Notes: thickness and index of an ultrathin oxide on GaAs

I consider 3 nm of Al₂O₃ on GaAs, measured by ellipsometry at 500 nm and at an angle of incidence φ = 60°. Both the film index n and the thickness d are fitted. The question is how their uncertainties respond when one condition changes: a thinner film, a longer wavelength, lower noise, more angles, or a substrate that absorbs.

MODEL AND CONVENTIONS

The ambient is vacuum. The film is isotropic and lossless, with assumed index n = 1.7 and permittivity ε = n². The photon energy is 2.48 eV, above the GaAs gap of 1.42 eV (compiled value, Wing 2021), so the substrate absorbs. I assume a substrate permittivity εₛ = 18 + 3 i. My reference model keeps the real part and sets the imaginary part to zero; the last change restores it. All numerical uncertainties below belong to this model.

Fields vary as exp(−iωt), and ρ = r_p/r_s = tanψ exp(iΔ). The data at each angle are ln tanψ and Δ in radians, each with independent noise of assumed standard deviation s = 0.0001. Wavelength, angles and εₛ are known. The uncertainties σ_n and σ_d come from linearised least squares with equal weights. I use τ = 2πd/λ, which is 0.0377 here.

THE SIGNAL TO SECOND ORDER

Let q₀ = cosφ, q₁ = √(ε − sin²φ), q₂ = √(εₛ − sin²φ). Both polarisations fit one scheme:

s: Y₀ = q₀, Y₁ = q₁, Y₂ = q₂, m = 1
p: Y₀ = q₀, Y₁ = q₁/ε, Y₂ = q₂/εₛ, m = ε

The reflection coefficient is r = (Y₀ − Y)/(Y₀ + Y). Here Y is the scaled ratio of tangential fields at the film's top surface. Maxwell's equations in the film give

dY/dτ = −i m (Y₁² − Y²), with Y = Y₂ at τ = 0.

With B = Y₁² − Y₂², two derivatives at τ = 0 yield

Y = Y₂ − iτmB + τ²m²Y₂B + O(τ³).

Inserting this in ln r gives

ln r = ln r(0) + 2iτ m Y₀B/(Y₀² − Y₂²) + τ²K_pol + O(τ³),
K_pol = 2m²Y₀Y₂B(Y₁² − Y₀²)/(Y₀² − Y₂²)².

Now I subtract s from p. Write D = εₛcos²φ − sin²φ. The two first-order coefficients of iτ are

p: 2cosφ (εₛ − ε)[εₛ − sin²φ (εₛ + ε)/ε]/[(εₛ − 1)D]
s: 2cosφ (εₛ − ε)/(εₛ − 1)

Their difference factors into a film part and an angle part:

ln(ρ/ρ₀) = 2iτ A(φ)F(n) + τ²K(φ,n) + O(τ³),
F = (ε − 1)(εₛ − ε)/ε,
A = εₛ cosφ sin²φ/[(εₛ − 1)D],
K = K_p − K_s.

Here ρ₀ belongs to the bare substrate, and φ must differ from its Brewster angle, where D = 0 for real εₛ.

WHY THE UNCERTAINTY GROWS QUADRATICALLY

Take εₛ real and greater than 1. Then all q are real, and reversing the sign of τ conjugates both reflection coefficients. So the change of Δ is odd in τ and the change of ln tanψ is even:

change of Δ = 2τAF + O(τ³)
change of ln tanψ = τ²K + O(τ⁴)

Let a prime mean d/dn. The sensitivities to (n, ln d) are, to leading order,

Δ: 2τA (F′, F)
ln tanψ: τ² (K′, 2K)

The Δ rows of different angles are parallel at first order, because the angle enters through the common factor A. They fix the product dF(n) and leave one combination of n and d free. The free combination shows up in ln tanψ, at order τ².

For any set of angles, the determinant of the least-squares matrix is the sum of the squared 2×2 minors of the sensitivity rows (Cauchy–Binet). A pair Δ–Δ or ψ–ψ has a minor of order τ⁴. A pair Δ–ψ has a minor of order τ³, with size 2τ³|A_i W_j|, where

W = 2KF′ − FK′.

Keeping the leading terms, I obtain

σ_n = s |F| / [τ² √(ΣW_j²)] = s |F| (λ/d)² / [4π² √(ΣW_j²)]
σ_d/d = s |F′| / [τ² √(ΣW_j²)]

The sums run over the angles. The premises are small τ, a real εₛ, at least one nonzero A and one nonzero W, and nonzero F and F′. Under them both uncertainties scale as s(λ/d)².

PREDICTIONS BY REASONING

1. Thickness halved to 1.5 nm. τ halves, so σ_n rises by a factor 4, and so does σ_d/d. The absolute σ_d rises by a factor 2, since it equals d times the relative value.

2. Wavelength doubled to 1000 nm, with both permittivities held. The signal depends on d and λ through τ alone. The response is therefore the same as in change 1 for σ_n and σ_d/d: up by a factor 4. The absolute σ_d now also rises by a factor 4, because d has not changed.

3. Noise cut to one quarter. Both uncertainties fall to one quarter. At leading order this repays one halving of the thickness.

4. Angles 50° and 55° added to 60°. The sum ΣW_j² grows, so σ_n falls. It falls by a constant factor, and the power of λ/d stays at 2. More angles do not turn the quadratic law into a linear one.

5. Substrate absorption restored. This changes the argument itself. For complex εₛ the film part F is complex. A change of d scales the first-order signal, while a change of n can also turn its phase. Two real data at one angle can then separate n and d at first order.

To size the last effect, I define c_n and c_u as the derivatives of ln ρ with respect to n and ln d. At one angle

σ_n = s |c_u|/|M|, with M = Im(c_n* c_u).

At first order M = 4τ²|A|² Im(F′*F). With εₛ″ the imaginary part of εₛ, direct multiplication gives

Im(F′*F) = −2n εₛ″ (ε − 1)²/ε².

The loss channel alone therefore yields

σ_n = s |F| n³/[4τ |A| εₛ″ (n² − 1)²],

which scales as sλ/d. In the lossless model M = −2τ³AW. At 60° the product AW is positive, so both contributions to M are negative and reinforce each other. I predict that σ_n falls when absorption is restored. I also predict that halving d now raises σ_n by a factor between 2 and 4, tending to 2 for vanishing thickness.

For a numerical estimate I keep |c_u| and the second-order part of M at their lossless values. The reciprocals of the two single-channel uncertainties then add.

CALCULATION

For the reference film the leading formulas use F = 9.88, F′ = 3.93 and W = 16.0. They give

σ_n = 0.0434
σ_d/d = 1.72 %, or σ_d = 0.0517 nm

I then differentiate the complete single-film reflection formula, without expanding in τ. This gives σ_n = 0.0434 and σ_d/d = 1.74 %.

Change 1, half the thickness:
predicted factor for σ_n: 4
complete formula: 4.00
complete formula for σ_d/d: 3.98
new σ_n: 0.174

Change 2, double the wavelength at held permittivities:
predicted factor for σ_n: 4
complete formula: 4.00, identical to change 1 because τ is identical

Change 3, noise at one quarter:
new σ_n at 3 nm: 0.0109
With the film also halved in thickness, σ_n is 0.999 times its reference value; the leading law predicts 1.

Change 4, three angles in place of one:
predicted factor for σ_n: 0.736
complete formula: 0.736
Halving the thickness with all three angles in use multiplies σ_n by 4.00. The leading prediction is again 4.

Change 5, absorption restored, one angle:
loss channel alone: σ_n = 0.0295
estimate with both channels: σ_n = 0.0176
complete formula: σ_n = 0.0178, which is 0.409 times the lossless value
Halving the thickness now multiplies σ_n by 2.50; the estimate with both channels predicts 2.51.

The signs all agree with the reasoning. For the absorbing model the local exponent p in σ_n ∝ d^(−p), taken between 1.5 nm and 3 nm, is 1.32. It lies between the loss-channel value 1 and the lossless value 2.

The plot below shows the leading-order estimates of σ_n against d as lines and the complete formula as points, for λ = 500 nm, n = 1.7 and s = 0.0001, at φ = 60° or, for three angles, with 50° and 55° added. The two lossless lines are parallel, so extra angles shift the quadratic law without changing its slope. With absorption the estimate is less steep and approaches the linear loss-channel line as the film thins.

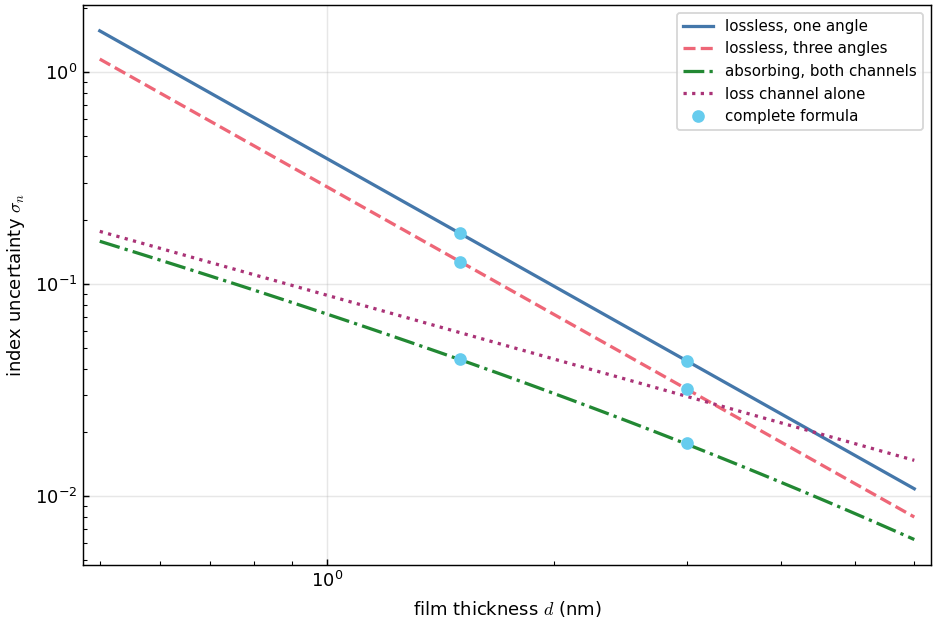

ANSWER

With a real substrate permittivity, thinning the film or lengthening the wavelength raises σ_n and σ_d/d as the square of λ/d. Extra angles lower the prefactor and leave the exponent. Substrate absorption opens a first-order channel, lowers σ_n in this model, and makes the thin-film limit linear in λ/d.